Dear colleague,

Three numbers from your Mn–O–Mn cluster fix the hopping, the charge-transfer energy and the manganese repulsion of a three-site model, once the repulsion on oxygen is assumed. I derive the operators that make this inversion possible, apply them to your data, and follow your error bars through to the parameters.

### The model and your data

Keep one orbital on each site: $L$ and $R$ on the two Mn ions and $O$ on the oxygen between them. The other d electrons and their spins are left out, so each Mn carries spin 1/2 in the reference configuration, and every value inferred below belongs to this model. Four electrons in three orbitals leave two holes. With $a^\dagger_{i\sigma}$ creating a hole and $n$ counting holes, the Hamiltonian is $H=H_0+V$, where

$$H_0=\Delta\, n_O+U\,(n_{L\uparrow}n_{L\downarrow}+n_{R\uparrow}n_{R\downarrow})+U_p\,n_{O\uparrow}n_{O\downarrow},$$

$$V=b\sum_\sigma\left(a^\dagger_{L\sigma}a_{O\sigma}+a^\dagger_{R\sigma}a_{O\sigma}+\text{h.c.}\right).$$

I take $\Delta>0$, $U>0$ and $U_p\ge0$, and choose the orbital phases so that $b>0$. The unknowns are $b$, $\Delta$ and $U$. For $U_p$ I assume 4 eV.

$H$ conserves total spin and commutes with the reflection $L\leftrightarrow R$. The dipole operator along the axis is odd under this reflection and does not act on spin, so its optical lines join states of equal spin and opposite parity.

Call the lowest triplet and singlet energies $E_{\rm T}$ and $E_{\rm S}$. The data below are made for this exercise and rounded as readings are. Their errors are independent standard deviations.

| Quantity | Meaning | Value |
|---|---|---|
| $\omega$ | energy of the line from the lowest triplet to the triplet of opposite parity | 4.80 ± 0.02 eV |
| $f$ | mean number of holes on oxygen in the lowest triplet | 0.072 ± 0.001 |
| $J$ | superexchange splitting $E_{\rm T}-E_{\rm S}$ | 42.0 ± 0.5 meV |

### Wave, reaction and level-shift operators

Let $H_0$ and $V$ be Hermitian on a space of finite dimension, and let $|0\rangle$ be a normalised eigenvector of $H_0$ with eigenvalue $E_0$. Put $P=|0\rangle\langle0|$ and $Q=1-P$; both commute with $H_0$. Define the reduced resolvents

$$T_0(E)=\frac{Q}{E-H_0},\qquad T(E)=\frac{Q}{E-QHQ}.$$

The inverses are taken within the range of $Q$, and both operators annihilate $|0\rangle$. The premise is that $E$ is real and is an eigenvalue of neither $H_0$ nor $QHQ$ within that range.

There, $E-QHQ=(E-H_0)-QVQ$. Multiplying by $T_0$ on the left and by $T$ on the right gives $T_0=T-T_0VT$, or

$$T=T_0+T_0VT. \tag{1}$$

Define the wave operator $W=1+TV$ and the reaction operator $t=VW$. By (1), $TV=T_0V(1+TV)$, so $W=1+T_0VW$. Solving this for $W$, and separately multiplying it by $V$, gives

$$W=(1-T_0V)^{-1},\qquad t=V+VT_0\,t. \tag{2}$$

Now let $H|\psi\rangle=E|\psi\rangle$. If $|\psi\rangle$ were orthogonal to $|0\rangle$, it would be an eigenvector of $QHQ$, against the premise. We may therefore scale it to $\langle0|\psi\rangle=1$. The $Q$ projection of the eigenvalue equation reads $(E-QHQ)\,Q|\psi\rangle=QV|0\rangle$, so $Q|\psi\rangle=TV|0\rangle$. The $P$ projection reads $E=E_0+\langle0|V|\psi\rangle$. Together,

$$|\psi\rangle=W(E)|0\rangle,\qquad E=E_0+\Sigma(E),\qquad \Sigma(E)=\langle0|t(E)|0\rangle. \tag{3}$$

Thus $W$ builds the eigenvector from the reference, $t$ acts on the reference as $V$ acts on the eigenvector, and the level-shift operator $PtP=\Sigma P$ gives the displacement of the level. Conversely, each root of (3) that meets the premise satisfies both projections and is an eigenvalue.

Since $T$ is Hermitian and $dT/dE=-T^2$, the norm follows from the same function:

$$\langle\psi|\psi\rangle=1+\langle0|VT^2V|0\rangle=1-\frac{d\Sigma}{dE}\equiv\frac1Z. \tag{4}$$

$Z$ is the weight of the reference in the normalised state. A measured weight therefore gives the slope of $\Sigma$, while a measured energy constrains its value.

For the errors I need the response of $E$ to a small change $\delta H$ with $|0\rangle$ held fixed. Because $TH_0|0\rangle=0$, we can write $E_0+\Sigma=\langle0|H+HTH|0\rangle$. At fixed $E$ we have $\delta T=T\,\delta H\,T$, so this expression changes by $\langle0|(1+HT)\,\delta H\,(1+TH)|0\rangle=\langle\psi|\delta H|\psi\rangle$. The root of (3) then moves by $\delta E=\Sigma'\,\delta E+\langle\psi|\delta H|\psi\rangle$, and (4) turns this into the Hellmann–Feynman relation

$$\delta E=Z\,\langle\psi|\delta H|\psi\rangle. \tag{5}$$

### The level shifts of the cluster

For triplets take $|ij\rangle=a^\dagger_{i\uparrow}a^\dagger_{j\uparrow}|\text{vac}\rangle$, where the vacuum has no holes. For singlets take $|ij\rangle=(a^\dagger_{i\uparrow}a^\dagger_{j\downarrow}+a^\dagger_{j\uparrow}a^\dagger_{i\downarrow})|\text{vac}\rangle/\sqrt2$ when $i\ne j$, and $|ii\rangle=a^\dagger_{i\uparrow}a^\dagger_{i\downarrow}|\text{vac}\rangle$.

For either spin the reference is $|0\rangle=|LR\rangle$, with $E_0=0$, and $V$ couples it to $|1\rangle=(|LO\rangle+|OR\rangle)/\sqrt2$. The singlet can go on to $|2\rangle=(|LL\rangle+|RR\rangle)/\sqrt2$ and $|3\rangle=|OO\rangle$. With $A=2\Delta+U_p$, its block is

$$H_{\rm S}=\begin{pmatrix}0&\sqrt2\,b&0&0\\ \sqrt2\,b&\Delta&\sqrt2\,b&2b\\ 0&\sqrt2\,b&U&0\\ 0&2b&0&A\end{pmatrix}.$$

The Pauli principle denies states 2 and 3 to the triplet, whose block is the upper left $2\times2$ corner. That corner has a negative determinant, and its negative eigenvalue is $E_{\rm T}$. The remaining triplet, $(|LO\rangle-|OR\rangle)/\sqrt2$, has the opposite parity and is annihilated by $V$. It lies at $\Delta$, so $\omega=\Delta-E_{\rm T}$.

Write $W|0\rangle=|0\rangle+\sum_k c_k|k\rangle$. For the singlet, $W=1+T_0VW$ becomes

$$c_1=\frac{\sqrt2\,b\,(1+c_2)+2b\,c_3}{E-\Delta},\qquad c_2=\frac{\sqrt2\,b\,c_1}{E-U},\qquad c_3=\frac{2b\,c_1}{E-A}, \tag{6}$$

and $\Sigma=\sqrt2\,b\,c_1$. Eliminating $c_2$ and $c_3$, or omitting them for the triplet, gives

$$\Sigma_{\rm T}=\frac{2b^2}{E-\Delta},\qquad \Sigma_{\rm S}=\frac{2b^2}{E-\Delta+K(E)},\qquad K(E)=\frac{2b^2}{U-E}+\frac{4b^2}{A-E}. \tag{7}$$

The two spins differ through $K$. Its first term comes from both holes visiting one Mn ion, its second from both visiting the oxygen.

### From the data to the parameters

In the triplet, $|1\rangle$ has one hole on oxygen and $|0\rangle$ has none, so $f=1-Z_{\rm T}$. Equations (4) and (7) then give

$$r\equiv\frac{f}{1-f}=-\Sigma_{\rm T}'(E_{\rm T})=\frac{2b^2}{\omega^2},$$

and (3) gives $E_{\rm T}=-2b^2/\omega=-r\omega$. Hence

$$b=\omega\sqrt{r/2},\qquad \Delta=(1-r)\,\omega, \tag{8}$$

where $\Delta>0$ requires $f<1/2$. Your data yield $r$ = 0.0776, $b$ = 0.945 eV and $\Delta$ = 4.43 eV.

The singlet lies at $E_{\rm S}=-x$, with $x=r\omega+J$ = 0.414 eV. Its equation (3) reads $x(x+\Delta-K)=2b^2$, where $K$ now stands for $K(-x)$. Inserting $x+\Delta=\omega+J$ and $2b^2=\omega(x-J)$ leaves

$$K=J\left(1+\frac{\omega}{x}\right). \tag{9}$$

Both terms of $K$ are positive at negative energy, so the model requires $J>0$, the antiferromagnetic sign that your data have. The right side of (9) is known from the data, and so is the oxygen term $K_O=4b^2/(A+x)$ once $U_p$ is assumed. The remainder determines $U$:

$$U=\frac{2b^2}{K-K_O}-x. \tag{10}$$

A positive $U$ requires $0<K-K_O<2b^2/x$. This is met, with $K$ = 0.528 eV and $K_O$ = 0.269 eV, and the result is $U$ = 6.49 eV.

We must check that the level just fitted is the lowest singlet. From $\Sigma_{\rm S}=-x$ and (6), its amplitudes are

$$c_1=-\frac{x}{\sqrt2\,b},\qquad c_2=\frac{x}{U+x},\qquad c_3=\frac{\sqrt2\,x}{A+x}. \tag{11}$$

Reversing the sign of $|1\rangle$ makes all the couplings in $H_{\rm S}$ negative and all these amplitudes positive. By the Perron–Frobenius theorem the state is then the lowest of its block. The two singlets of odd parity, which I treat at the end, lie at positive energy for the inferred parameters.

For $b\to0$ we have $\omega\to\Delta$ and $x\simeq2b^2/\Delta$, and (9) reduces to the fourth-order superexchange formula

$$J^{(4)}=\frac{4b^4}{\Delta^2}\left(\frac1U+\frac2A\right).$$

With the inferred parameters it gives 50.5 meV in place of your 42.0 meV. Solving it for $U$ with the same $b$ and $\Delta$ would give 9.80 eV, so please use (10).

### How your errors carry through

I work to first order in the errors. Since $\delta r/r=\delta f/[f(1-f)]$, equation (8) gives

$$\frac{\delta b}{b}=\frac{\delta\omega}{\omega}+\frac{\delta f}{2f(1-f)},\qquad \delta\Delta=\frac{\Delta}{\omega}\,\delta\omega-\frac{\omega\,\delta f}{(1-f)^2}. \tag{12}$$

For $U$, equation (5) expresses the derivatives through the weights of the configurations. From (11), $Z_{\rm S}=1/(1+c_1^2+c_2^2+c_3^2)$ = 0.908, and the weights $w_k=Z_{\rm S}c_k^2$ are $w_1$ = 0.0872, $w_2$ = 0.00327 and $w_3$ = 0.00177. The singlet's mean number of holes on oxygen is $n_{\rm S}=w_1+2w_3$ = 0.0908. Then

$$\frac{\partial E_{\rm T}}{\partial\Delta}=f,\qquad \frac{\partial E_{\rm S}}{\partial\Delta}=n_{\rm S},\qquad \frac{\partial E_{\rm S}}{\partial U}=w_2,\qquad \frac{\partial E_{\rm S}}{\partial U_p}=w_3,$$

and $E_{\rm T}$ depends on neither repulsion. Because $V$ is proportional to $b$, each normalised state has $b\,\partial E/\partial b=\langle V\rangle=E-\langle H_0\rangle$. Subtracting singlet from triplet,

$$B\equiv b\,\frac{\partial J}{\partial b}=J+(n_{\rm S}-f)\,\Delta+w_2U+w_3U_p,$$

which is 0.153 eV. The total change of the splitting is therefore

$$\delta J=B\,\frac{\delta b}{b}-(n_{\rm S}-f)\,\delta\Delta-w_2\,\delta U-w_3\,\delta U_p.$$

Insert (12) and solve for $\delta U$:

$$w_2\,\delta U=\frac{J+w_2U+w_3U_p}{\omega}\,\delta\omega+\left[\frac{B}{2f(1-f)}+\frac{(n_{\rm S}-f)\,\omega}{(1-f)^2}\right]\delta f-\delta J-w_3\,\delta U_p. \tag{13}$$

Each error is divided by $w_2$, the probability of finding both holes on one Mn ion. An error in $J$ thus reaches $U$ multiplied by 305, with its sign reversed.

The table gives the shift of each parameter when one datum rises by its standard deviation, at fixed $U_p$. As the data are independent, the shifts add in quadrature.

| Datum raised | $\delta b$ (eV) | $\delta\Delta$ (eV) | $\delta U$ (eV) |
|---|---|---|---|
| $\omega$ | 0.0039 | 0.018 | 0.09 |
| $f$ | 0.0071 | -0.006 | 0.38 |
| $J$ | 0 | 0 | -0.15 |
| Standard deviation | 0.0081 | 0.019 | 0.42 |

For the assumed $U_p$, the model's parameters are

**$b$ = 0.945 ± 0.008 eV, $\Delta$ = 4.43 ± 0.02 eV, $U$ = 6.5 ± 0.4 eV.**

The oxygen occupation supplies 82 percent of the variance of $U$, so it is the datum to improve first. Repeating the full inversion with $f$ raised and lowered by one standard deviation moves $U$ up by 0.40 eV and down by 0.37 eV, which brackets the linear entry in the table.

The parameter errors are correlated. The covariance of two parameters is the sum, over the three data, of the products of their shifts. For $b$ and $U$ this gives a correlation coefficient of 0.90: a larger hopping needs a larger repulsion to reproduce the same $J$.

### The measurement I would ask for next

These error bars leave out the assumed $U_p$. By (13), $\partial U/\partial U_p=-w_3/w_2$ = −0.54 at fixed data. By (10), $U$ falls from 12.1 eV at $U_p=0$ to 2.97 eV as $U_p\to\infty$, and every pair along this curve reproduces your three numbers.

Equation (10) gives the curve of $U$ against $U_p$ plotted below for your $\omega$, $f$ and $J$, flanked by the curves for $f$ raised and lowered by 0.001 with $\omega$ and $J$ held fixed. The fall of $U$ is steepest at small $U_p$, and over the range shown it far exceeds the spread due to the error in $f$. Near the assumed 4 eV, a change of only about 0.8 eV in $U_p$ moves $U$ by its whole standard deviation of 0.4 eV.

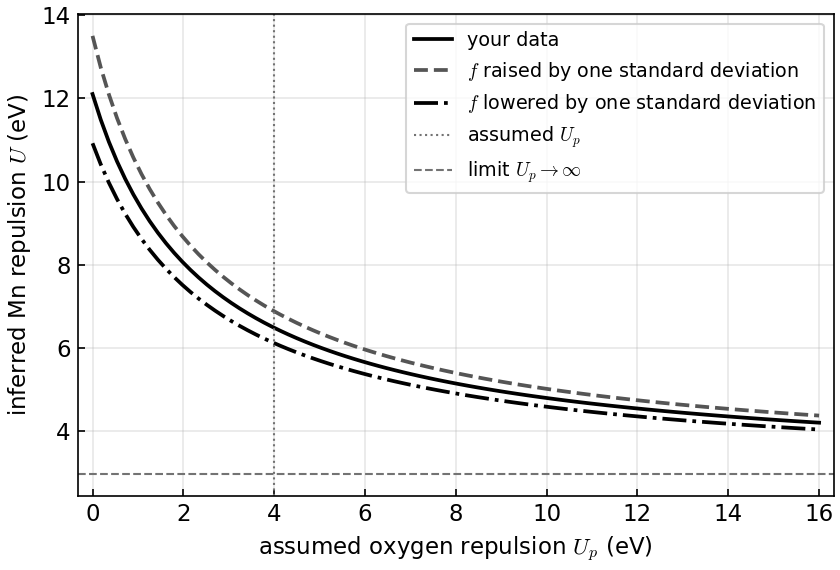

The odd singlets separate the two repulsions, because their block does not contain $|OO\rangle$. Take $(|LO\rangle-|OR\rangle)/\sqrt2$ as the reference, now with $E_0=\Delta$. It couples with strength $\sqrt2\,b$ to $(|LL\rangle-|RR\rangle)/\sqrt2$, whose unperturbed energy is $U$. Equation (3) for a level $y$ of this block is $y=\Delta+2b^2/(y-U)$, with the lower root

$$y=\frac{\Delta+U}{2}-\sqrt{\frac{(U-\Delta)^2}{4}+2b^2}.$$

The inferred parameters give $y$ = 3.77 eV, so I predict a line from the lowest singlet at $\omega_{\rm S}=y+x$ = 4.18 eV. It would lie at 4.62 eV for $U_p=0$ and approach 2.59 eV for $U_p\to\infty$. A reading of it gives $y=\omega_{\rm S}-x$ and hence

$$U=y+\frac{2b^2}{\Delta-y},\qquad \frac{\partial U}{\partial\omega_{\rm S}}=1+\frac{2b^2}{(\Delta-y)^2},$$

with the other three data held fixed. At the predicted position this derivative is 5.1, so an error of 0.02 eV in the new line contributes 0.10 eV to the error of $U$. With $U$ found in this way, (7) and (9) give $A$, and your superexchange splitting becomes a measurement of $U_p=A-2\Delta$.

With best wishes from the theory side.